# Shunt currents in a bipolar stack: limits and scaling

**What is held fixed.** In a zinc-air stack with circulating electrolyte, let $N$ identical cells in series each have one port, of ionic resistance $R_c$, into one common manifold with closed ends. The manifold has resistance $R_m$ between neighbouring ports. All resistances are ohmic, and the cell voltage $V$ is unaffected by the shunt current. The electrolyte potential then rises by $V$ from cell to cell. Count $n$ from the stack centre towards the positive end, and count manifold current $I$ positive towards the negative end.

**The missing lines.** Treat $n$ as continuous. Let $u$ be the cell electrolyte potential $Vn$ minus the manifold potential. Ohm's law gives $I=(V-u')/R_m$, and charge conservation gives $-I'=u/R_c$. Hence

$$u''=\frac{u}{\lambda^2},\qquad \lambda=\sqrt{R_c/R_m},\qquad u'(\pm N/2)=V,$$

where the end condition states $I=0$. The solution is

$$u=V\lambda\,\frac{\sinh(n/\lambda)}{\cosh(N/2\lambda)},\qquad I=\frac{V}{R_m}\left[1-\frac{\cosh(n/\lambda)}{\cosh(N/2\lambda)}\right].$$

The manifold current peaks at the centre, the port current $|u|/R_c$ at the ends. On discharge $I$ closes through the cells, which supply $VI$ per cell, so the loss is

$$P=V\int_{-N/2}^{N/2}I\,dn=\frac{V^2}{R_m}\left[N-2\lambda\tanh\frac{N}{2\lambda}\right].$$

**Why one group suffices.** Dimensions alone leave $PR_m/V^2$ as a function of two numbers, $N$ and $R_c/R_m$. Measuring $n$ in units of $\lambda$ and $u$ in units of $V\lambda$ removes one of them from the continuum problem:

$$\frac{PR_m}{V^2\lambda}=2(x-\tanh x),\qquad x=\frac{N}{2\lambda}.$$

$V$ sets the scale of $P$ and has no crossover.

**Both limits, with corrections.** For small $x$, use $\tanh x=x-x^3/3+2x^5/15-\dots$ and $1/\cosh x=1-x^2/2+5x^4/24-\dots$. For large $x$, use $\tanh x\simeq1-2e^{-2x}$ and $1/\cosh x\simeq2e^{-x}$. Equating the leading terms defines the crossover.

| Quantity | $N\ll\lambda$ | $N\gg\lambda$ | Crossover |
|---|---|---|---|
| Loss | $\frac{V^2N^3}{12R_c}\left(1-\frac{N^2}{10\lambda^2}\right)$ | $\frac{V^2N}{R_m}\left(1-\frac{2\lambda}{N}\right)$ | $N=2\sqrt3\,\lambda$ |
| Centre current | $\frac{VN^2}{8R_c}\left(1-\frac{5N^2}{48\lambda^2}\right)$ | $\frac{V}{R_m}\left(1-2e^{-N/2\lambda}\right)$ | $N=2\sqrt2\,\lambda$ |
| End-port current | $\frac{VN}{2R_c}\left(1-\frac{N^2}{12\lambda^2}\right)$ | $\frac{V}{\sqrt{R_cR_m}}\left(1-2e^{-N/\lambda}\right)$ | $N=2\lambda$ |

The loss has an algebraic correction in the long stack because $I$ falls short of $V/R_m$ over about $\lambda$ cells at each end. At its crossover the loss is 0.458 of the value given by either leading term.

Compared with the leading short-stack and long-stack laws, the continuum loss lies below both and approaches one at each end of the range. The plot shows $PR_m/(V^2\lambda)$ against $N/\lambda$, so no further parameter has to be fixed. On the logarithmic scale, the gap to the lower of the two laws is widest where they cross, at $N/\lambda=$ 3.46.

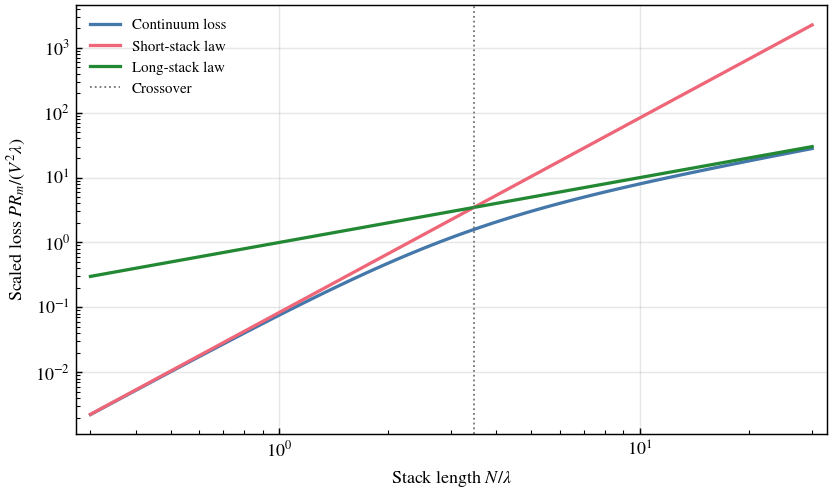

**Which resistance matters.** Integrating $u^2/R_c$ gives the part of $P$ dissipated in the ports. Its share is

$$s=\frac{\tanh x-x/\cosh^2x}{2(x-\tanh x)}=-\frac{\partial\ln P}{\partial\ln R_c}.$$

Since $P$ scales as an inverse resistance, $-\partial\ln P/\partial\ln R_m=1-s$. The share tends to 1 for $N\ll\lambda$ and to 0 for $N\gg\lambda$. It equals one half at $N=$ 3.21 $\lambda$.

**When $R_c\to0$, count ports.** The continuum needs $N\gg1$ and $\lambda\gg1$. For discrete ports, $u_{k+1}-2u_k+u_{k-1}=u_k/\lambda^2$ has the odd solution $u_k\propto\sinh\kappa k$ with $2\sinh(\kappa/2)=1/\lambda$. Closed ends require $u_{k+1}-u_k=V$ across a fictitious segment beyond the last port. Summing $VI$ over the $N-1$ real segments gives

$$P=\frac{V^2}{R_m}\left[N-\sqrt{1+4\lambda^2}\,\tanh\frac{\kappa N}{2}\right].$$

For $N\ge2$ and $\lambda\ll1$ this becomes $(V^2/R_m)(N-1-2R_c/R_m)$, linear in $R_c$. The square-root correction $-2\lambda$ therefore belongs to $1\ll\lambda\ll N$. The two terms under the root are equal at $R_c=R_m/4$. For $\lambda\gg N$ the leading loss is $V^2N(N^2-1)/(12R_c)$, so the continuum is too high there by the fraction $1/(N^2-1)$.

**Numbers for a model stack.** Assume $V=$ 1.2 V, $R_c=$ 200 Ω and $R_m=$ 0.5 Ω, so that $\lambda=$ 20.0. The loss crossover lies at $N=$ 69.3. For three assumed stack sizes, the last column uses the short-stack law in the first two rows and the long-stack law in the third, each with its correction.

| $N$ | $N/\lambda$ | Continuum loss (W) | Discrete loss (W) | Limiting law (W) |
|---|---|---|---|---|
| 10 | 0.500 | 0.5854 | 0.5794 | 0.5850 |
| 40 | 2.00 | 27.46 | 27.44 | 23.04 |
| 200 | 10.0 | 460.8 | 460.8 | 460.8 |

In the continuum model with $N=$ 40, the centre current is 0.845 A and the end-port current 91.4 mA. At an assumed load current of 50 A, the loss is 1.14 % of the output $NVI_{\rm load}$. The ports dissipate 71.6 % of that loss, so a small fractional increase in $R_c$ lowers it more than the same fractional increase in $R_m$. At this $N$ and $R_m$, the crossover in port resistance is $R_c=N^2R_m/12=$ 66.7 Ω; at this $N$ and $R_c$, that in manifold resistance is $R_m=12R_c/N^2=$ 1.50 Ω.